# Contact capacitance of a spherical tip: response to radius, porosity and gap

## Result

A conducting sphere of radius $R$ touching a half-space of relative permittivity $\varepsilon>1$ has the capacitance

$$C=4\pi\varepsilon_0R\,f,\qquad f=\frac{\varepsilon+1}{\varepsilon-1}\ln\frac{\varepsilon+1}{2}.\tag{1}$$

The premises are electrostatics, an isolated sphere in vacuum, zero potential at infinity, and a linear, isotropic, homogeneous dielectric without free charge. To first order in changes $\Delta R$, $\Delta\varepsilon$ and an opened gap $d$,

$$\frac{\Delta C}{C}=\frac{\Delta R}{R}+S\frac{\Delta\varepsilon}{\varepsilon}-G\frac dR,\tag{2}$$

with the positive coefficients

$$S=\frac{\varepsilon}{(\varepsilon+1)\ln[(\varepsilon+1)/2]}-\frac{2\varepsilon}{\varepsilon^2-1},\qquad G=\frac13\left[\frac{(\varepsilon+1)^2}{4f}-1\right].$$

## Question

Model a porous organosilicate film as such a half-space, with the assumed mixing rule $\varepsilon=(1-p)\varepsilon_s+p\varepsilon_p$. Assume a skeleton permittivity $\varepsilon_s$ = 3.0, porosity $p$ = 0.3, empty pores ($\varepsilon_p=1$) and a metal tip of radius 50 nm. This model has $\varepsilon$ = 2.40 and $C$ = 7.17 × 10⁻¹⁸ F. How does $C$ respond to each change separately?

1. The radius grows to 60 nm.
2. The porosity rises to 0.4.
3. The pores fill with a liquid of assumed permittivity 2.0.
4. The tip lifts by 1 nm.

## Reasoning

1. At contact $R$ is the geometry's single length, so $C$ grows in proportion.
2. Polarisation charge opposite in sign to the tip's charge lowers the tip's potential and thus raises $C$. Added pores reduce this polarisation, so $C$ falls, by $S$ = 0.322 times the relative drop in $\varepsilon$.
3. Filling raises $\varepsilon$, so $C$ rises with the same coefficient.
4. Lifting separates the tip from the polarisation charge, so $C$ falls, by $G$ = 0.414 times $d/R$.

## Calculation

The last column uses (1), or (3) below for the gap.

| Change | $\varepsilon$ | $\Delta C/C$ from (2), % | $\Delta C/C$ in full, % |
|---|---|---|---|
| Larger radius | 2.40 | +20 | +20 |
| Higher porosity | 2.20 | −2.68 | −2.74 |
| Filled pores | 2.70 | +4.02 | +3.90 |
| Lifted tip | 2.40 | −0.828 | −0.783 |

Each predicted sign holds, and each estimate lies within a tenth of the full change. For calibration, setting $\Delta C=d=0$ in (2) shows that overestimating $R$ by 1% lowers the inferred permittivity by 3.1% to first order.

The first-order expansion (2) gives $\Delta C/C$ the slopes $1$, $S$ and $-G$ against $\Delta R/R$, $\Delta\varepsilon/\varepsilon$ and $d/R$; the plot compares these lines with the full results (1) and (3), for one change at a time from contact at $\varepsilon$ = 2.40. The radius acts most strongly and exactly linearly, while the weaker response to permittivity stays close to its line. The gap departs from its line soonest, and (2) increasingly overestimates the drop in $C$ as the tip lifts.

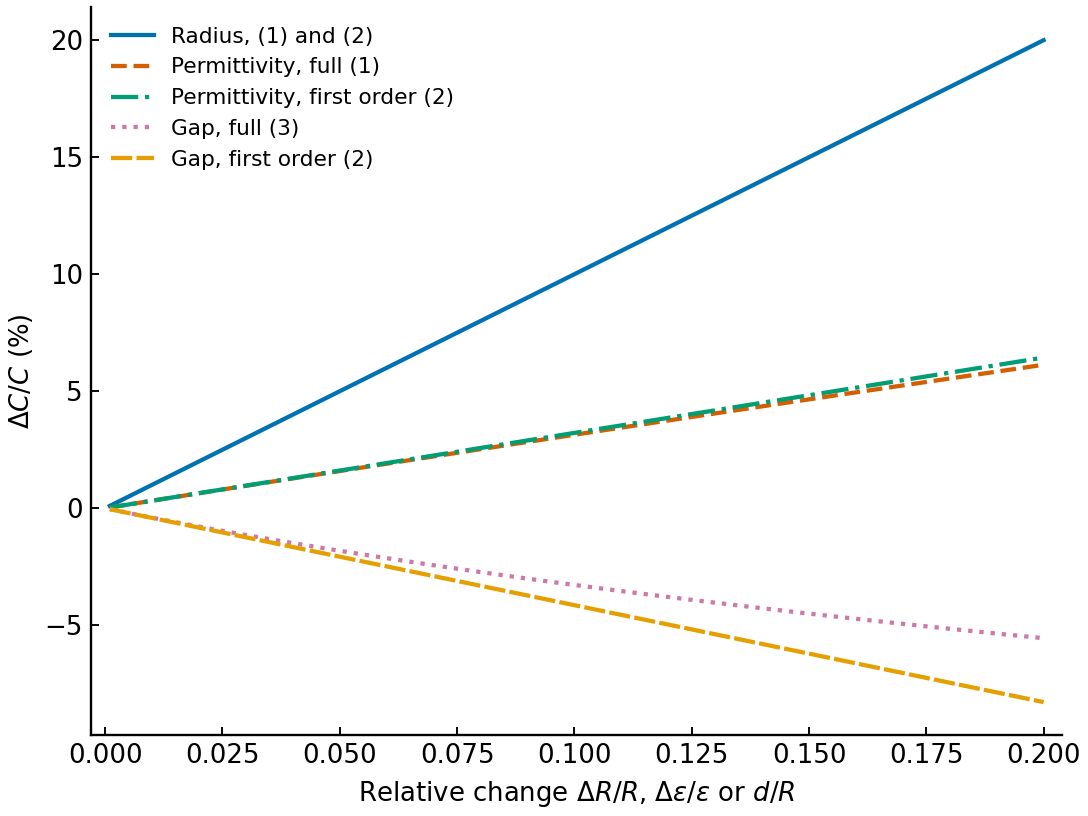

## Proof

Let $\beta=(\varepsilon-1)/(\varepsilon+1)$. A charge $q$ at height $z$ produces in vacuum the potential of itself and an image $-\beta q$ at $-z$, and in the dielectric that of $(1-\beta)q$ at $z$. The potential is continuous, and so is the normal displacement, because $1+\beta=\varepsilon(1-\beta)$.

To hold the sphere at potential $V$, place $q_1=4\pi\varepsilon_0RV$ at its centre, $z_1=R+d=R\cosh a$. Kelvin inversion in the sphere cancels each plane image's potential on its surface by adding

$$q_{n+1}=\frac{\beta Rq_n}{z_1+z_n}\quad\text{at}\quad z_{n+1}=z_1-\frac{R^2}{z_1+z_n}.$$

Substitution verifies $z_n=R\sinh a\coth na$ and $q_n=q_1\beta^{n-1}\sinh a/\sinh na$. By Gauss's law the sphere carries $\sum q_n$, so

$$C(d)=4\pi\varepsilon_0R\sum_{n=1}^\infty\beta^{n-1}\frac{\sinh a}{\sinh na}.\tag{3}$$

Since $\sinh na\ge n\sinh a$ and $\beta<1$, the series converges uniformly. At $a\to0$ it becomes

$$f=\sum_{n=1}^\infty\frac{\beta^{n-1}}{n}=-\frac{\ln(1-\beta)}{\beta},$$

which gives (1). This sum increases with $\beta$, hence with $\varepsilon$, so $S=\mathrm d\ln f/\mathrm d\ln\varepsilon$ is positive; differentiating (1) gives its stated form.

To first order in $d/R$, $a^2=2d/R$ and

$$\frac{\sinh a}{\sinh na}=\frac1n-\frac{d}{3R}\left(n-\frac1n\right).$$

Summing with $\sum n\beta^{n-1}=(\varepsilon+1)^2/4$ gives $G$, which is positive because $n-1/n>0$ for $n\ge2$.